\section*{The Weiss field at finite coordination}

\paragraph{Problem.}
Ising spins $s_i=\pm1$ occupy a hypercubic lattice of dimension $d$ and coordination number $Z=2d$, with
\begin{equation}
H=-J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i ,\qquad J=\frac{J^*}{Z}.
\end{equation}
Each bond is counted once, $k_B=1$, $\beta=1/T$, and $J^*>0$ is held fixed as $Z$ grows. The state is uniform, $\langle s_i\rangle=m$; below the transition one of the two ordered states is selected. The transition temperature $T_c$ is the temperature at which the zero-field susceptibility $\chi=\partial m/\partial h$ diverges on cooling.

Weiss theory assumes that the field exerted on a spin by its neighbours does not fluctuate.
(a) Locate this assumption in the derivation.
(b) Show that it holds for $Z\to\infty$.
(c) Derive the first correction at finite $Z$.
(d) Evaluate the correction for the simple cubic lattice, and compare with the numerical value $T_c=4.51\,J$, which is to be taken as given.
(e) Carry the result over to an intersite density interaction.

\subsection*{(a) Where the assumption enters}

Single out site $0$ and write
\begin{equation}
H=H_c-s_0\,(h+\phi),\qquad \phi=J\sum_{j\ \mathrm{next\ to}\ 0}s_j .
\end{equation}
Here $H_c$ describes the cavity lattice, from which site $0$ and its bonds have been removed. Averages taken with $H_c$ carry the index $c$. The cumulants $\kappa_n$ of the cavity field $\phi$ are defined by
\begin{equation}
K(u)=\ln\left\langle e^{u\phi}\right\rangle_c=\sum_{n\ge1}\frac{\kappa_n u^n}{n!},
\end{equation}
so that $\kappa_1$ is its mean and $\kappa_2$ its variance.

Summing over all other spins gives the probability of $s_0=s$ as $p(s)\propto\exp[\beta hs+K(\beta s)]$. Since $p(\pm1)=(1\pm m)/2$, half the logarithm of $p(1)/p(-1)$ is
\begin{equation}\label{eq:site}
\operatorname{artanh}m=\beta h+\frac{K(\beta)-K(-\beta)}{2}
=\beta(h+\kappa_1)+\frac{\beta^3\kappa_3}{6}+\dots
\end{equation}

A second relation connects $\kappa_1$ with $m$. At fixed $s_0=s$ the cavity weight is multiplied by $e^{\beta s\phi}$, so the conditional mean of $\phi$ is $K'(\beta s)$. In the full lattice the mean of $\phi$ is $ZJm=J^*m$. Therefore
\begin{equation}\label{eq:back}
J^*m=\sum_{s=\pm1}p(s)\,K'(\beta s)
=\kappa_1+\beta\kappa_2\,m+\frac{\beta^2\kappa_3}{2}+\dots
\end{equation}
Equations \eqref{eq:site} and \eqref{eq:back} hold for any $Z$.

The Weiss assumption is $\kappa_n=0$ for $n\ge2$, and it is used twice. In \eqref{eq:site} it removes the higher odd cumulants. In \eqref{eq:back} it identifies the mean field of the cavity lattice with that of the full lattice, $\kappa_1=J^*m$. Together these steps give
\begin{equation}\label{eq:weiss}
m=\tanh\frac{h+J^*m}{T}.
\end{equation}
Linearising in $m$ and $h$ gives $\chi^{-1}=T-J^*$, and hence $T_c=J^*$.

\subsection*{(b) Order of the cumulants}

Powers of $1/Z$ are counted term by term in the expansion in $\beta J$ at fixed magnetisation. This is a premise of all the expansions below; their convergence is not asserted.

The cumulant $\kappa_n$ is $J^n$ times a sum of connected correlations of $n$ spins, each a neighbour of site $0$. The $Z$ terms in which all $n$ sites coincide contribute at order $ZJ^n$, that is $Z^{1-n}$.

A term with $q\ge2$ distinct sites needs a cluster of bonds that joins them. No two neighbours of site $0$ are adjacent, so the cluster contains a further site and at least $q$ bonds, each carrying a factor $\beta J^*/Z$. An excursion along an additional lattice direction can be chosen in of order $Z$ ways, but it needs two bonds, out and back, and so gives a smaller term. Dangling branches are absorbed in the fixed magnetisation. The correlation is thus $O(Z^{-q})$. There are of order $Z^q$ choices of the sites, so these terms contribute $O(Z^{-n})$ to $\kappa_n$.

It follows that $\kappa_n=O(Z^{1-n})$. Every cumulant beyond the mean vanishes for $Z\to\infty$, and \eqref{eq:weiss} becomes exact in that limit.

\subsection*{(c) The first correction}

At order $1/Z$ the variance must be kept, while $\kappa_3$ and the higher cumulants are $O(Z^{-2})$. Each neighbour has the cavity magnetisation $m_c=\kappa_1/J^*$ and the variance $1-m_c^2$. By \eqref{eq:back}, $m_c=m+O(1/Z)$, so
\begin{equation}\label{eq:var}
\kappa_2=ZJ^2(1-m_c^2)+O(Z^{-2})=\frac{J^{*2}}{Z}\,(1-m^2)+O(Z^{-2}).
\end{equation}
The variance cancels from \eqref{eq:site}, which contains no even cumulant. It acts through \eqref{eq:back}, which gives $\kappa_1=J^*m-\beta\kappa_2m+O(Z^{-2})$. Inserting this in \eqref{eq:site} yields
\begin{equation}\label{eq:eos}
T\operatorname{artanh}m=h+J^*m-\frac{J^{*2}}{ZT}\,m(1-m^2)+O(Z^{-2}).
\end{equation}

The new term is the Onsager reaction field. The central spin polarises its neighbours and thereby adds $\beta\kappa_2s_0$ to their field. This part is a response to $s_0$ and is absent from the cavity field that orients $s_0$. Weiss theory includes its average in $J^*m$, and \eqref{eq:eos} subtracts it again.

Linearising \eqref{eq:eos} about $m=h=0$ gives
\begin{equation}
\chi^{-1}=T-J^*+\frac{J^{*2}}{ZT}+O(Z^{-2}).
\end{equation}
Put $T_c=J^*(1+a/Z)$ and require $\chi^{-1}=0$. The terms of order $1/Z$ give $a+1=0$, so
\begin{equation}\label{eq:tc}
T_c=J^*\left[1-\frac1Z+O(Z^{-2})\right].
\end{equation}
To this order $T_c=(Z-1)J$: the reaction field cancels the contribution of one of the $Z$ neighbours.

\subsection*{(d) The simple cubic lattice}

Here $Z=6$ and $J^*=6J$. At $m=0$ the leading term of \eqref{eq:var} gives the cavity field a standard deviation $J^*/\sqrt Z=2.45\,J$, which is 40.8\% of $J^*$. The shift of $T_c$ is governed by the square of this ratio.

Equation \eqref{eq:tc} lowers the transition temperature from the Weiss value $6.00\,J$ to $5.00\,J$, a reduction by 16.7\%. The Weiss value exceeds the given $4.51\,J$ by 33.0\%, and the corrected value exceeds it by 10.9\%. The first correction thus removes 67\% of the discrepancy. The remaining $0.49\,J$ lies beyond first order in $1/Z$.

The sign of this remainder can be established without the given value. For ferromagnetic coupling and $h=0$, Fisher's inequality bounds $\langle s_0s_j\rangle$ by the sum of $v^{\ell}$ over all self-avoiding walks from $0$ to $j$, where $v=\tanh\beta J$ and $\ell$ is the length of the walk. At most $Z(Z-1)^{\ell-1}$ such walks of length $\ell$ start at the origin. For $(Z-1)v<1$, therefore,
\begin{equation}
T\chi=\sum_j\langle s_0s_j\rangle\le1+\sum_{\ell\ge1}Z(Z-1)^{\ell-1}v^{\ell}
=\frac{1+v}{1-(Z-1)v}.
\end{equation}
The susceptibility is finite throughout this range, so for $Z>2$
\begin{equation}
T_c\le\frac{J}{\operatorname{artanh}[1/(Z-1)]}<(Z-1)J ,
\end{equation}
where the last step uses $\operatorname{artanh}y>y$ for $0<y<1$. At large $Z$ the bound agrees with \eqref{eq:tc} through order $1/Z$. For $Z=6$ it reads $T_c\le4.93\,J$, so the full shift from the Weiss value is larger than the first correction.

The upper bound lies below the first-order result \eqref{eq:tc} and merges with it as $Z$ grows, long before either comes close to the Weiss value. The curves show $T_c/J^*$ at fixed $J^*$, with $Z$ treated as a continuous variable. The point marks the given value for the simple cubic lattice, $T_c/J^*=0.752$, which lies below all three.

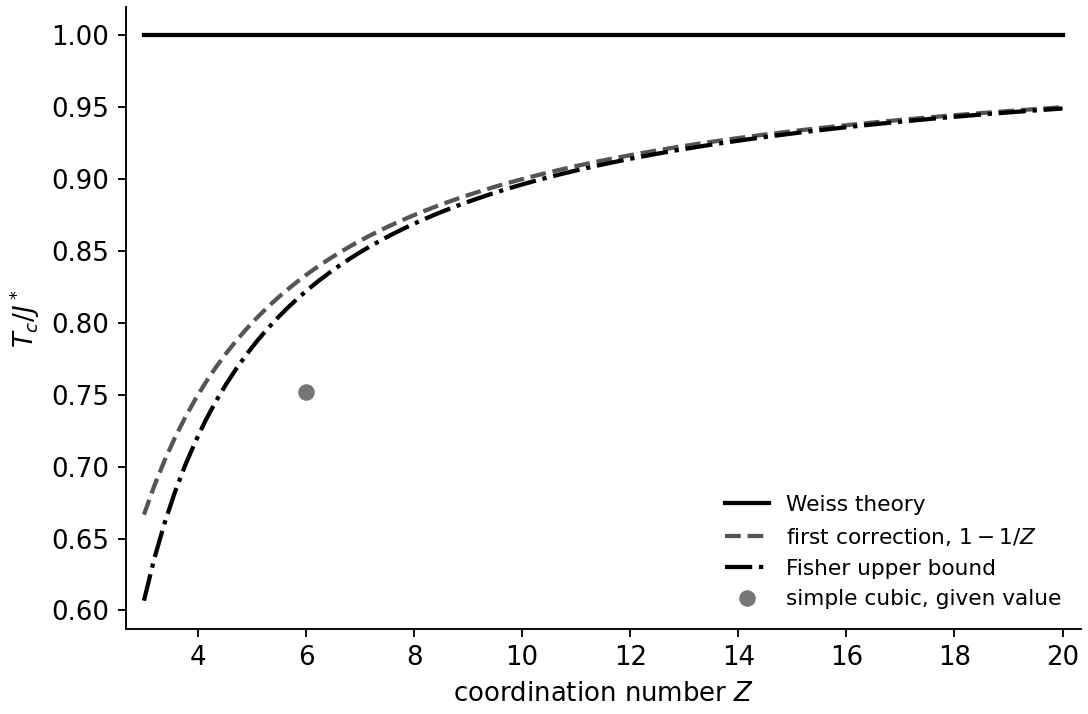

\subsection*{(e) Intersite density interaction}

Take spinless fermions, first without hopping, with
\begin{equation}
H_V=V\sum_{\langle ij\rangle}n_in_j-\mu\sum_i n_i ,\qquad V=\frac{V^*}{Z},
\end{equation}
in a uniform phase of density $n$. The substitution $n_i=(1+s_i)/2$ gives the Ising Hamiltonian, up to a constant, with $J^*=-V^*/4$, $h=\mu/2-V^*/4$ and $m=2n-1$. The derivation of \eqref{eq:eos} used uniformity but not the sign of $J^*$. Hence
\begin{equation}
T\ln\frac{n}{1-n}=\mu-\Delta ,\qquad
\Delta=V^*n-\frac{V^{*2}}{2ZT}\,n(1-n)(1-2n)+O(Z^{-2}).
\end{equation}
For $Z\to\infty$ the level shift $\Delta$ reduces to the Hartree term $V^*n$. For $Z=6$, $n=0.25$ and $T/V^*=1$, the first correction lowers it by 3.1\%.

With hopping, an exchange term appears. Evaluate the interaction in a Slater determinant that has the symmetry of the lattice, with density matrix $\rho_{ij}=\langle c_j^\dagger c_i\rangle$. Wick's theorem gives $\langle n_in_j\rangle=n^2-|\rho_{ij}|^2$ for $i\ne j$. Because $\rho$ is a projector, $\sum_{j\ne i}|\rho_{ij}|^2=n(1-n)$, and the $Z$ nearest neighbours contribute equal terms $|\rho_1|^2$ to this sum. The interaction energy per site is therefore
\begin{equation}
E_V=\frac{V^*}{2}\left(n^2-|\rho_1|^2\right),\qquad |\rho_1|^2\le\frac{n(1-n)}{Z}.
\end{equation}
The first term has the density derivative $V^*n$, which is the Hartree shift. The second is the Fock energy, whose magnitude is at most $|V^*|\,n(1-n)/(2Z)$ and which vanishes for $Z\to\infty$.